# Saddle barrier over a circular low-work-function patch

## 1. Problem, conventions, result

**Geometry.** A metal fills $z<0$ and its surface is the plane $z=0$. Electrons leave into the empty half-space $z>0$. The distance from the patch axis is $r$.

**Work functions.** The matrix has work function $\Phi_m$. The disc $r<R$ has $\Phi_p=\Phi_m-\Delta\Phi$ with $\Delta\Phi>0$. Patch and matrix share one Fermi level, which is the zero of energy.

**Field.** $e>0$ is the elementary charge. $F\ge 0$ is the magnitude of the uniform field far from the surface, directed so that it pulls electrons towards $+z$.

**Neglected by premise.** Image forces and space charge are left out. The electron's potential energy $U$ then obeys Laplace's equation, and just outside the metal it equals the local work function:

$$
\nabla^2U=0\quad(z>0),\qquad
U(r,0)=\begin{cases}\Phi_m-\Delta\Phi, & r<R\\ \Phi_m, & r>R.\end{cases}
$$

Split off the uniform field and the matrix level:

$$
U(r,z)=\Phi_m-eFz-\Delta\Phi\,w(r,z). \tag{1}
$$

The function $w$ is harmonic and bounded. It equals 1 on the disc and 0 on the rest of the plane, and it vanishes far away.

**Added barrier.** The height of the axial profile above the patch level is

$$
B=\sup_{z>0}U(0,z)-\Phi_p .
$$

Since $U(0,z)\to\Phi_p$ for $z\to0$, $B\ge0$. The total barrier on the axis, counted from the Fermi level, is $\Phi_p+B$.

**Scaled quantities.**

$$
f=\frac{eFR}{\Delta\Phi},\qquad \zeta=\frac zR,\qquad b=\frac{B}{\Delta\Phi}.
$$

**Result.**

$$
\boxed{\;B=\Delta\Phi\left[1-\left(\frac{eFR}{\Delta\Phi}\right)^{2/3}\right]^{3/2}\ \text{for } F<\frac{\Delta\Phi}{eR},\qquad B=0\ \text{for } F\ge\frac{\Delta\Phi}{eR}\;} \tag{2}
$$

## 2. Route A: Green's function and stationary point

### A1. Kernel of the half-space

Take the Green's function that vanishes on the plane, with $-\nabla'^2G=\delta(\mathbf x-\mathbf x')$. Let $s$ be the lateral distance between $\mathbf x$ and $\mathbf x'$:

$$
G=\frac1{4\pi}\left[\frac1{\sqrt{s^2+(z-z')^2}}-\frac1{\sqrt{s^2+(z+z')^2}}\right].
$$

Green's second identity, with outward normal $n'$, reads

$$
w(\mathbf x)=\oint\left(G\,\partial_{n'}w-w\,\partial_{n'}G\right)dS'.
$$

Contributions to the closed surface:

- **Far hemisphere, radius $\rho$.** There $G=O(\rho^{-2})$ and $\nabla'G=O(\rho^{-3})$. With $w\to0$ and $\rho|\nabla w|\to0$, the contribution vanishes.
- **Half-torus of radius $\delta$ around the disc edge.** There $G=O(\delta)$, $|\nabla w|=O(1/\delta)$ and the area is $O(\delta)$. The contribution vanishes with $\delta$.
- **Plane.** There $G=0$ and $\partial_{n'}=-\partial_{z'}$.

What remains is

$$
w(\mathbf x)=\int_{\rm disc}K(s)\,dS',\qquad
K(s)=\left.\frac{\partial G}{\partial z'}\right|_{z'=0}=\frac{z}{2\pi(s^2+z^2)^{3/2}}. \tag{3}
$$

Both terms of $G$ contribute equally to this derivative, which turns $1/4\pi$ into $1/2\pi$.

### A2. Potential on the axis

On the axis $s$ is the radius in the disc, and $dS'=2\pi s\,ds$:

$$
w(0,z)=z\int_0^R\frac{s\,ds}{(s^2+z^2)^{3/2}}
=\left[-\frac{z}{\sqrt{s^2+z^2}}\right]_0^R
=1-\frac{z}{\sqrt{z^2+R^2}}. \tag{4}
$$

Insert this in (1) and subtract $\Phi_p=\Phi_m-\Delta\Phi$:

$$
U(0,z)-\Phi_p=\Delta\Phi\,\frac{z}{\sqrt{z^2+R^2}}-eFz=\Delta\Phi\,g(\zeta),
\qquad g(\zeta)=\frac{\zeta}{\sqrt{1+\zeta^2}}-f\zeta. \tag{5}
$$

The first term is the climb from the patch level to the matrix level. The second is the pull of the applied field.

### A3. Maximum

$$
g'(\zeta)=\frac1{(1+\zeta^2)^{3/2}}-f .
$$

This derivative falls strictly with $\zeta$, from $1-f$ at the surface towards $-f$ far away. Three cases follow.

- **$f\ge1$.** $g'<0$ for all $\zeta>0$. The profile falls from the surface outwards, so $b=0$.
- **$0<f<1$.** $g'$ changes sign once, from plus to minus. The zero is the global maximum:

$$
1+\zeta_s^2=f^{-2/3},\qquad z_s=R\sqrt{f^{-2/3}-1}. \tag{6}
$$

- **$f=0$.** $g$ rises towards 1 without reaching it, so $b=1$.

For $0<f<1$ insert (6) in (5), using $\sqrt{1+\zeta_s^2}=f^{-1/3}$ and $\zeta_s=f^{-1/3}\sqrt{1-f^{2/3}}$:

$$
b=f^{1/3}\zeta_s-f\zeta_s
=\sqrt{1-f^{2/3}}-f^{2/3}\sqrt{1-f^{2/3}}
=\left(1-f^{2/3}\right)^{3/2}.
$$

With the cases $f=0$ and $f\ge1$ this is (2).

### A4. The maximum is a saddle and the lowest pass

**Curvatures.** At $\zeta_s$,

$$
g''(\zeta_s)=-\frac{3\zeta_s}{(1+\zeta_s^2)^{5/2}}<0 .
$$

On the axis the two lateral curvatures are equal by symmetry. Laplace's equation gives each of them as $-\tfrac12\partial_z^2U>0$. The point is a maximum along $z$ and a minimum laterally, hence a saddle.

**Lowest pass.** Compare $w$ at a lateral distance $r>0$ with $w$ on the axis, both at height $z_s$. By (3) each is the integral of $K$ over a disc of radius $R$. Seen from the field point, the disc is shifted in the first case and centred in the second.

1. Remove the area common to both discs. The two remainders have equal area.
2. The remainder of the centred disc lies at $s<R$, where $K(s)>K(R)$.
3. The remainder of the shifted disc lies at $s>R$, where $K(s)<K(R)$.

Therefore $w(r,z_s)<w(0,z_s)$, and by (1) $U(r,z_s)>U(0,z_s)$. Every path from the patch to large $z$ crosses the plane $z=z_s$, so it reaches at least the energy $\Phi_p+B$. The axial path reaches no more than that. For $0<f<1$, $B$ is thus the lowest classical barrier for escape from the patch, beyond $\Phi_p$.

## 3. Route B: Hankel modes and Hölder's inequality

### B1. Mode expansion

Axially symmetric harmonic functions that decay upwards include $J_0(kr)e^{-kz}$ with $k>0$. Write

$$
w(r,z)=\int_0^\infty A(k)\,J_0(kr)\,e^{-kz}\,dk .
$$

At $z=0$ this must be the indicator of the disc. The Hankel inversion theorem and $\frac{d}{dx}[xJ_1(x)]=xJ_0(x)$ give

$$
A(k)=k\int_0^R J_0(kr)\,r\,dr=R\,J_1(kR). \tag{7}
$$

### B2. Axis value

On the axis $J_0(0)=1$. Since $R\,J_1(kR)=-\frac{d}{dk}J_0(kR)$, integration by parts yields

$$
w(0,z)=\int_0^\infty R\,J_1(kR)e^{-kz}dk
=1-z\int_0^\infty J_0(kR)e^{-kz}dk. \tag{8}
$$

For the last integral use $J_0(x)=\frac1\pi\int_0^\pi\cos(x\cos\varphi)\,d\varphi$ and do the $k$-integral first:

$$
\int_0^\infty J_0(kR)e^{-kz}dk=\frac1\pi\int_0^\pi\frac{z\,d\varphi}{z^2+R^2\cos^2\varphi}.
$$

The integrand is symmetric about $\varphi=\pi/2$. With $t=\tan\varphi$ on the first half,

$$
\frac2\pi\int_0^\infty\frac{z\,dt}{z^2+R^2+z^2t^2}
=\frac{1}{\sqrt{z^2+R^2}} .
$$

Hence $w(0,z)=1-z/\sqrt{z^2+R^2}$.

### B3. Angle variable

Let $\theta$ be the angle with $\tan\theta=z/R$ and $0<\theta<\pi/2$. Then $z/\sqrt{z^2+R^2}=\sin\theta$. The axial profile above the patch level, in units of $\Delta\Phi$, is

$$
h(\theta)=\sin\theta-f\tan\theta .
$$

Divide by $\sin\theta$ and rearrange:

$$
\frac{f}{\cos\theta}+\frac{h}{\sin\theta}=1. \tag{9}
$$

### B4. Upper bound without a derivative

**Case $f\ge1$.** Then $f/\cos\theta>1$, and (9) forces $h<0$ at every $\theta$. Since $h\to0$ for $\theta\to0$, the supremum is $b=0$.

**Case $0<f<1$.** Take any $\theta$ with $h>0$. Hölder's inequality for two terms, with exponents $3/2$ and $3$, gives

$$
\begin{aligned}
f^{2/3}+h^{2/3}
&=\left(\frac{f}{\cos\theta}\right)^{2/3}\cos^{2/3}\theta+\left(\frac{h}{\sin\theta}\right)^{2/3}\sin^{2/3}\theta\\
&\le\left(\frac{f}{\cos\theta}+\frac{h}{\sin\theta}\right)^{2/3}\left(\cos^2\theta+\sin^2\theta\right)^{1/3}=1 .
\end{aligned}
$$

Therefore $h\le(1-f^{2/3})^{3/2}$. Angles with $h\le0$ satisfy this bound as well.

**The bound is reached.** Choose $\cos\theta_s=f^{1/3}$. Then

$$
h(\theta_s)=\sin\theta_s\left(1-\frac{f}{\cos\theta_s}\right)
=\sin\theta_s\left(1-\cos^2\theta_s\right)=\sin^3\theta_s=(1-f^{2/3})^{3/2}.
$$

**Case $f=0$.** Here $h=\sin\theta$, whose supremum is 1.

The three cases give (2). The position $z_s=R\tan\theta_s=R\sqrt{f^{-2/3}-1}$ agrees with (6).

For $0\le f\le1$ the result has a symmetric form:

$$
B^{2/3}+(eFR)^{2/3}=\Delta\Phi^{2/3}. \tag{10}
$$

## 4. What each route assumes

**Shared premises.**

- The surface is flat, and the work function steps sharply at $r=R$.
- The matrix extends to infinity, with no second patch.
- The counter-electrode is so far away that it enters through the uniform field $F$ alone.
- There is no space charge and no image term in $U$.
- $B$ is a classical barrier height; tunnelling is not part of the calculation.

**Route A.**

- It needs the Green's function of the half-space and the stated decay of $w$ at infinity.
- The kernel (3) does not require a circular patch. The circle enters with the integration limits in (4).
- The maximum comes from a derivative. That it is global follows from the monotonic fall of $g'$.
- The positive kernel, which decreases with $s$, also supplies the lowest-pass property.

**Route B.**

- It needs axial symmetry from the start, and the Hankel representation of the disc indicator at $r\ne R$.
- It uses neither a Green's function nor a stationary condition.
- Hölder's inequality bounds all heights on the axis at once, so no separate test for a global maximum is needed.
- As carried out here, it treats the axis and makes no statement about paths off the axis.

**Dielectric in place of vacuum.** Let a homogeneous, isotropic, charge-free dielectric with constant electron affinity fill $z>0$. Its permittivity drops out of Laplace's equation. Equation (2) then holds with $F$ the far field inside the dielectric and $\Delta\Phi$ the difference of the two barriers to its conduction-band edge. The shared premises stay in force.

## 5. Limits and slope

**Weak field.** Expanding (2) for $f\to0$ gives

$$
B\simeq\Delta\Phi-\tfrac32\,\Delta\Phi^{1/3}(eFR)^{2/3}.
$$

At $F=0$ the total barrier is $\Phi_p+\Delta\Phi=\Phi_m$, the matrix work function.

**Near the vanishing field.** For $f\to1$ from below, $1-f^{2/3}\simeq\tfrac23(1-f)$, so

$$
B\simeq\Delta\Phi\left[\tfrac23(1-f)\right]^{3/2}.
$$

The barrier reaches zero with zero slope.

$f$ runs from 0 to 1 in the plot of the scaled barrier $b$, which shows the full result (2) with its two limiting forms. Both approximations lie below the full curve between the ends: the weak-field form joins it at $f=0$ and turns negative well before $f=1$, while the other form joins it at $f=1$.

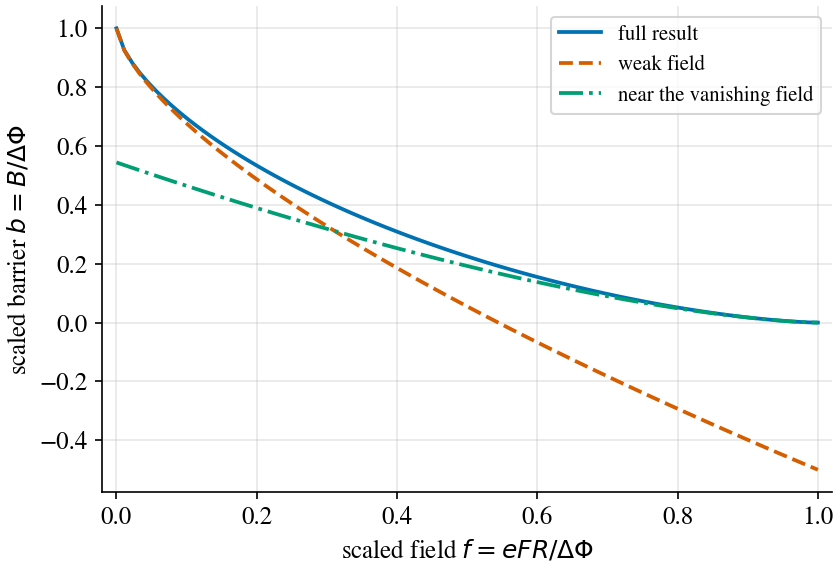

**Slope.** For $0<f<1$, differentiate (2):

$$
\frac{dB}{dF}=-eR\,f^{-1/3}\sqrt{1-f^{2/3}}=-e\,z_s .
$$

The slope measures the distance of the saddle from the surface.

## 6. A TaC grain in a metal gate

**Model.** A circular TaC grain of diameter 20 nm, so $R=$ 10 nm, lies in a matrix of higher work function. The difference $\Delta\Phi=$ 0.5 eV is assumed. The barriers below belong to this model.

**Vanishing field.** $\Delta\Phi/(eR)=$ 0.0500 V/nm.

| $F$ (V/nm) | $f$ | $z_s$ (nm) | $B$ (meV) |
|---|---|---|---|
| 0.002 | 0.0400 | 27.5 | 415 |
| 0.01 | 0.200 | 13.9 | 267 |
| 0.03 | 0.600 | 6.37 | 77.5 |

**Half the barrier.** Put $B=\Delta\Phi/2$ in (10):

$$
F_{1/2}=\frac{\Delta\Phi}{eR}\left(1-2^{-2/3}\right)^{3/2}.
$$

For the grain this is 0.0113 V/nm.

**Largest patch with a barrier.** At fixed $F$ the added barrier vanishes for $R\ge\Delta\Phi/(eF)$. At 0.01 V/nm this radius is 50 nm.

**Radius shifted by one lattice constant.** For TaC$_x$ with $x=$ 0.99, the lattice constant at 300 K is 4.456 Å (compiled value, Wikipedia). Let the grain radius grow by this length at 0.01 V/nm, with $\Delta\Phi$ and $F$ fixed. Equation (2), evaluated at both radii, gives a barrier lower by 6.11 meV.